The Qf criterion for quantum-coherent mechanical oscillation

Premises and conventions

One vibrational mode of a resonator is treated as a harmonic oscillator with frequency f, angular frequency ω = 2πf, displacement u and effective mass M. Its level |n⟩ holds n phonons, each of energy ħω = hf. The operators a and a† remove and add a phonon: a|n⟩ = √n |n−1⟩ and a†|n⟩ = √(n+1) |n+1⟩.

Everything that damps the mode is collected in a bath of oscillators in equilibrium at temperature T. The model has no other source of noise, and f does not fluctuate. The coupling is linear and weak, the memory of the bath is short compared with the times in which it changes the state of the mode, and mode and bath are uncorrelated at t = 0. The bath is called hot when k_BT ≫ hf.

Problems 2 to 4 also drop terms that oscillate at 2ω. This rotating-wave approximation takes as its premise that the transition rates of the occupied levels are small compared with ω. Problem 5 does without it.

At each line marked "Predict", settle on an answer before reading on.

Problem 1. The thermal phonon number

Find the mean phonon number n̄ of the mode in equilibrium, and bound its difference from k_BT/(hf).

Solution. Put x = hf/(k_BT). The Boltzmann probability of level n is p_n = (1 − e^(−x)) e^(−nx). Summing the series gives

n̄ = Σ n p_n = 1/(e^x − 1).   (1)

Predict: does n̄ lie above or below 1/x, and can the gap grow without limit as T rises?

Since e^x − 1 > x, the occupation lies below 1/x. For a bound on the other side, rewrite (1) as n̄ + 1/2 = (1/2) coth(x/2). Because tanh(x/2) < x/2, the right side exceeds 1/x. Hence

k_BT/(hf) − 1/2 < n̄ < k_BT/(hf).   (2)

The gap stays below half a phonon at any temperature. In a hot bath we therefore set n̄ = k_BT/(hf), which is off by less than the fraction x/2 of that value.

Problem 2. Jumps up and down

Let the coupling be ħ Σ_k g_k (a† b_k + a b_k†), where b_k removes a quantum from the bath oscillator of angular frequency ω_k and g_k is real. Find the rates at which the mode leaves level n, and relate them to the quality factor Q.

Solution. By Fermi's golden rule, each rate is proportional to a squared matrix element, and energy conservation selects the bath oscillators with ω_k = ω. By (1), these hold n̄ quanta on average.

In an upward jump the mode gains a phonon, which gives a factor n + 1, and the bath loses a quantum, which gives a factor n̄. In a downward jump the factors are n and n̄ + 1. Thus

rate(n → n+1) = γ n̄ (n + 1),
rate(n → n−1) = γ (n̄ + 1) n,   (3)

with the common constant γ = 2π Σ_k g_k² δ(ω_k − ω).

Predict: both rates grow with n̄. At fixed γ, does the mean energy relax faster in a hotter bath?

An upward jump changes n by +1 and a downward jump by −1. Averaging over the state of the mode gives

d⟨n⟩/dt = γ n̄ (⟨n⟩ + 1) − γ (n̄ + 1) ⟨n⟩ = γ (n̄ − ⟨n⟩).   (4)

The terms in n̄⟨n⟩ cancel, so the energy relaxes at the rate γ whatever the value of n̄. We define the quality factor through this energy decay rate:

Q = ω/γ.   (5)

Weak damping means Q ≫ 1. The time 1/γ = Q/ω is called the ring-down time.

Problem 3. The first phonon

The mode is prepared in its ground state and left in contact with the bath from t = 0. How long does it take to gain one phonon?

Solution. Write m(t) for the mean phonon number with this initial condition. The solution of (4) with m(0) = 0 is

m(t) = n̄ (1 − e^(−γt)).   (6)

Predict: the mode gains most of its n̄ phonons within one ring-down time. What share of that time does the first phonon take?

The initial slope of (6) defines a rate Γ and a time τ:

Γ = γ n̄,   τ = 1/Γ.   (7)

By (3), Γ is also the rate of the jump 0 → 1. For n̄ > 1, equation (6) reaches m = 1 at the time

t₁ = −(1/γ) ln(1 − 1/n̄) = τ [1 + 1/(2n̄) + …].

In a hot bath n̄ ≫ 1, so t₁ tends to τ. The first phonon takes the share 1/n̄ of the ring-down time.

Predict: at fixed Q and T, does a higher frequency lengthen τ?

Insert γ = ω/Q and n̄ = k_BT/(ħω) into (7):

Γ = k_BT/(ħQ),   τ = ħQ/(k_BT).   (8)

The frequency cancels. At fixed Q, a mode of higher frequency has fewer thermal phonons to gain, but it exchanges energy with the bath faster in the same proportion.

Problem 4. The lifetime of a superposition

Prepare the mode in the state (|0⟩ + |1⟩)/√2. Find how the coherence between these two levels decays, and compare it with the decay of the mean oscillation amplitude.

Solution. Under the stated premises, the density matrix ρ in the frame rotating at ω obeys the Lindblad equation whose jump rates are (3):

dρ/dt = γ(n̄ + 1) [aρa† − (a†aρ + ρa†a)/2] + γn̄ [a†ρa − (aa†ρ + ρaa†)/2].

Define c_n = ⟨n|ρ|n+1⟩. At the start c₀ = 1/2 and the other c_n vanish. As the measure of coherence take the contrast C = 2 Re c₀. It equals the probability of finding the mode in (|0⟩ + |1⟩)/√2 minus that of finding it in (|0⟩ − |1⟩)/√2. It is 1 for the prepared state and 0 for an incoherent mixture of levels.

Predict: does C fall on the time scale 1/γ or on the time scale τ?

Taking the element between ⟨n| and |n+1⟩ gives

dc_n/dt = γ(n̄ + 1) [√((n+1)(n+2)) c_(n+1) − (n + 1/2) c_n] + γn̄ [√(n(n+1)) c_(n−1) − (n + 3/2) c_n].

Try c_n = √(n+1) A zⁿ, where A and z depend on time and start from A = 1/2 and z = 0. After division by c_n, each side consists of a term proportional to n and a term free of n. Matching them gives

dz/dt = γ (1 − z) [n̄ − (n̄ + 1) z],
(1/A) dA/dt = −γ/2 − 2γ [n̄ − (n̄ + 1) z].

The substitution z = m/(1 + m) turns the first equation into dm/dt = γ(n̄ − m), so m is the function (6). The right side of the second equation becomes −γ/2 − 2(dm/dt)/(1 + m), which integrates to A = e^(−γt/2)/[2(1 + m)²]. Since c₀ = A,

C(t) = e^(−γt/2)/[1 + m(t)]².   (9)

For a hot bath, let n̄ grow at fixed t/τ. Then γt = t/(n̄τ) tends to zero and m tends to t/τ, so that

C(t) = 1/(1 + t/τ)².   (10)

The contrast has fallen to 1/4 when the mode has gained one phonon on average.

Predict: has the mean amplitude fallen by a similar factor at that time?

The mean amplitude in the rotating frame is proportional to

⟨a†⟩ = Σ √(n+1) c_n = A Σ (n + 1) zⁿ = A/(1 − z)² = (1/2) e^(−γt/2).

At t = τ it has been multiplied by e^(−1/(2n̄)), which tends to 1 in a hot bath. The mean oscillation thus persists on the scale 1/γ, while the prepared superposition is lost on the scale τ.

The numerical factor in front of Γ depends on the state. By (9), the contrast starts to fall at the rate 2Γ + γ/2. By (3), level n is left at the total rate (2n + 1)Γ + nγ. We adopt the ground-state value Γ as the definition of the thermal decoherence rate, and τ as that of the coherence time.

Problem 5. The same rate from force noise

Obtain (8) for a hot bath from the classical equation of motion

M d²u/dt² + Mγ du/dt + Mω²u = F(t),

where F is a white random force of zero mean. Its one-sided spectral density S, per unit of ordinary frequency, is defined by ⟨F(t)F(t′)⟩ = (S/2) δ(t − t′).

Solution. In a short interval Δt the force delivers an impulse J with zero mean and variance SΔt/2. The impulse is independent of the momentum that the mode already has, so it raises the mean energy by ⟨J²⟩/(2M) = SΔt/(4M). The damping force removes the power Mγ(du/dt)². The mean energy therefore obeys

d⟨E⟩/dt = S/(4M) − γM⟨(du/dt)²⟩.

Predict: which condition fixes S?

In equilibrium the left side vanishes, and equipartition gives M⟨(du/dt)²⟩ = k_BT. Hence

S = 4Mγk_BT.   (11)

The random force supplies the power S/(4M) = γk_BT whatever the state of motion. Counted in quanta of energy ħω, this is the rate

Γ = S/(4Mħω) = γk_BT/(ħω) = k_BT/(ħQ),   (12)

in agreement with (8). No average over a period was taken here, so (12) gives the rate at which the bath supplies quanta also when Γ is comparable with ω or larger.

Problem 6. Coherent cycles and the criterion

For a hot bath, find the number N of cycles completed within the coherence time. Then find the condition for thermal decoherence to be slower than the angular frequency.

Solution. One cycle lasts 1/f, so N = fτ. With (8),

N = ħQf/(k_BT).   (13)

The resonator enters through the product Qf. Its mass has dropped out, and two modes with equal Qf at the same temperature complete the same number of cycles.

Predict: does the condition Γ < ω put h or ħ into the threshold for Qf?

The condition reads k_BT/(ħQ) < 2πf. Multiplying by Q/(2π) and using 2πħ = h gives the Qf criterion:

Qf > k_BT/h.   (14)

Division by f gives the form Q > k_BT/(hf): the quality factor has to exceed the thermal phonon number of the hot bath. By (12), the same condition written for the force noise is

S < 4Mħω².   (15)

Predict: does a mode that just meets (14) complete a whole cycle within τ?

It does not. At the threshold ωτ = 1, so the phase advances by one radian and N = 1/(2π). In general

ω/Γ = hQf/(k_BT) = 2πN.

More than one whole cycle requires the stronger condition

Qf > k_BT/ħ,   (16)

whose threshold is 2π times that of (14). Since Q is absent from (1), raising Q at fixed f and T to meet either condition leaves the equilibrium occupation unchanged. Both conditions concern the lifetime of a state that has been prepared.

Problem 7. A model silicon disk

Model a microtoroid-like silicon resonator as a thin, flat, elastically isotropic disk with a free edge, in plane stress. Its support enters through Q and leaves the mode shape unchanged. Find the radius R that puts the lowest radial breathing mode at f = 50 MHz, and the effective mass referred to the displacement of the edge.

Use the compiled elastic constants of silicon C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated), which the model takes as independent of temperature. The model has an assumed density ρ_d = 2300 kg/m³ and an assumed thickness w = 2 µm.

Solution. We define the isotropic solid by the Voigt averages for the bulk and shear moduli,

B = (C₁₁ + 2C₁₂)/3,   G = (C₁₁ − C₁₂ + 3C₄₄)/5.

Young's modulus is then Y = 9BG/(3B + G) = 166 GPa, and Poisson's ratio is ν = (3B − 2G)/(6B + 2G) = 0.218.

In plane stress, a radial displacement U(r) oscillating at ω obeys

U″ + U′/r − U/r² + (ω/v)² U = 0,   v = √(Y/[ρ_d (1 − ν²)]),

where a prime denotes d/dr. The solution that is regular at the centre is the Bessel function J₁(ωr/v).

Predict: which quantity has to vanish at the edge, the displacement or the stress?

At a free edge the radial stress vanishes, and it is proportional to U′ + νU/r. With ζ = ωR/v and the identity dJ₁/dζ = J₀ − J₁/ζ, the condition is

ζ J₀(ζ) = (1 − ν) J₁(ζ).

Its lowest positive root is ζ = 2.00. With v = 8700 m/s, the radius of the model disk is R = ζv/ω = 55.3 µm. The thickness is 0.036 of the radius, in line with the premise of a thin disk.

The effective mass is defined so that the kinetic energy is M(du/dt)²/2, with u the edge displacement. Integration from the centre to the edge gives

M = 2πρ_d w ∫ [J₁(ζr/R)/J₁(ζ)]² r dr = πρ_d wR² [1 − J₀(ζ)J₂(ζ)/J₁(ζ)²].

The last bracket equals 0.761, and M = 3.36 × 10⁻¹¹ kg.

Problem 8. The disk at 50 MHz and 77 K

The disk of Problem 7 is in a bath at T = 77 K.
(a) Find the quality factors needed for (14) and (16), and the force noise allowed by (15).
(b) Evaluate three model disks with the assumed quality factors Q₁ = 10⁴, Q₂ = 10⁵ and Q₃ = 10⁶.
(c) For the third disk, find the contrast left after one period.
(d) Find the temperatures at which the first disk reaches the threshold of (14) and the second that of (16), with f and Q held fixed.

Solution. (a) First check the premise of a hot bath. Here x = hf/(k_BT) = 3.12 × 10⁻⁵, and (1) gives n̄ = 3.21 × 10⁴. By (2), replacing n̄ with k_BT/(hf) makes a relative change below 1.6 × 10⁻⁵.

The threshold in (14) is k_BT/h = 1.60 × 10¹² Hz, so decoherence is slower than the angular frequency for

Q > 3.21 × 10⁴.

The threshold in (16) is k_BT/ħ = 1.01 × 10¹³ Hz, so a whole coherent cycle requires

Q > 2.02 × 10⁵.

These two values follow from f and T, without the assumed density and thickness. The noise limit does contain the mass: for the model disk, (15) reads S < 1.40 × 10⁻²⁷ N²/Hz.

(b) Predict: which of the three disks meet the criterion, and which complete a whole cycle?

Equations (8) and (13) give

Disk 1: Qf = 5.00 × 10¹¹ Hz, τ = 0.992 ns, ω/Γ = 0.312, N = 0.0496.
Disk 2: Qf = 5.00 × 10¹² Hz, τ = 9.92 ns, ω/Γ = 3.12, N = 0.496.
Disk 3: Qf = 5.00 × 10¹³ Hz, τ = 99.2 ns, ω/Γ = 31.2, N = 4.96.

The first disk fails the criterion. The second meets it, but receives one quantum from the bath before its period of 20 ns is over. The third meets both (14) and (16).

(c) In the third disk, level 1 is left at the rate 3Γ + γ, which is 0.096 times ω. We therefore apply the rotating-wave result (9). After one period, (6) gives m = 0.202, and the contrast is C = 0.693. In the same period the mean amplitude loses the fraction 1 − e^(−π/Q) = 3.14 × 10⁻⁶. The ring-down time is 3.18 ms, longer than the coherence time by the factor n̄.

(d) Predict: by what factor does N change when the temperature is halved at fixed Qf?

By (13) it doubles. The first disk reaches the threshold of (14) at T = hQ₁f/k_B = 24.0 K, and the second reaches that of (16) at T = ħQ₂f/k_B = 38.2 K. At these temperatures x equals 1/Q₁ and 2π/Q₂ respectively, so the bath is still hot.

The plot below shows the number N of coherent cycles from (13) against temperature for the three disks, with f = 50 MHz and each Q held fixed. The curves fall as 1/T: the first crosses the threshold N = 1/(2π) of (14) at 24.0 K, and the second crosses the threshold N = 1 of (16) at 38.2 K. At 77 K the first disk lies below both thresholds, the second between them and the third above both.

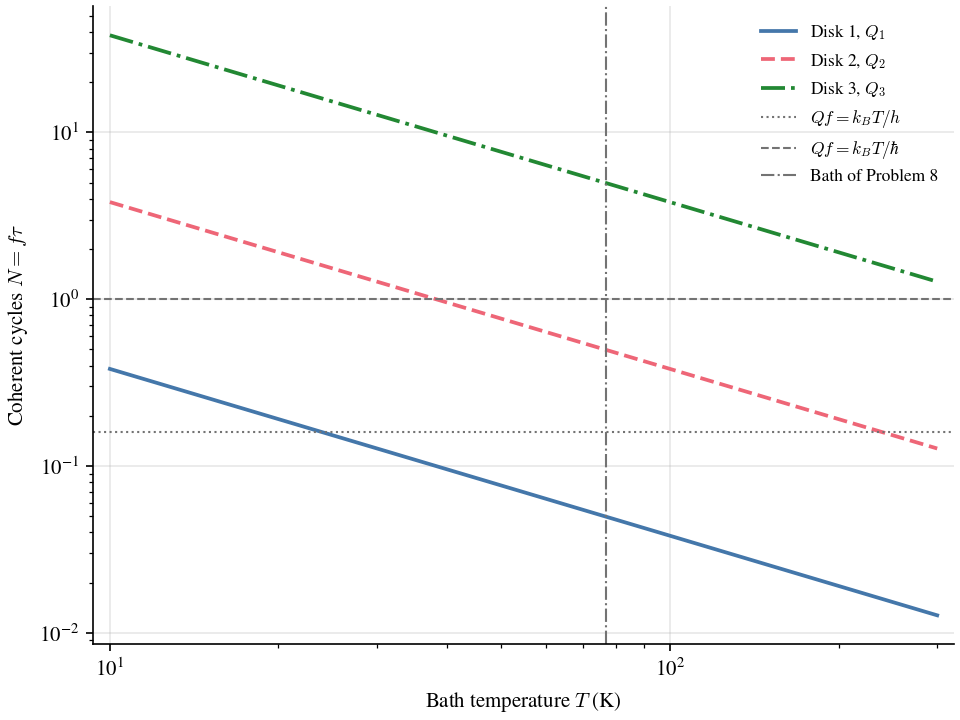

At 77 K the mode at 50 MHz thus meets the Qf criterion once Q exceeds 3.21 × 10⁴, and it completes one coherent cycle for every 2.02 × 10⁵ of its quality factor.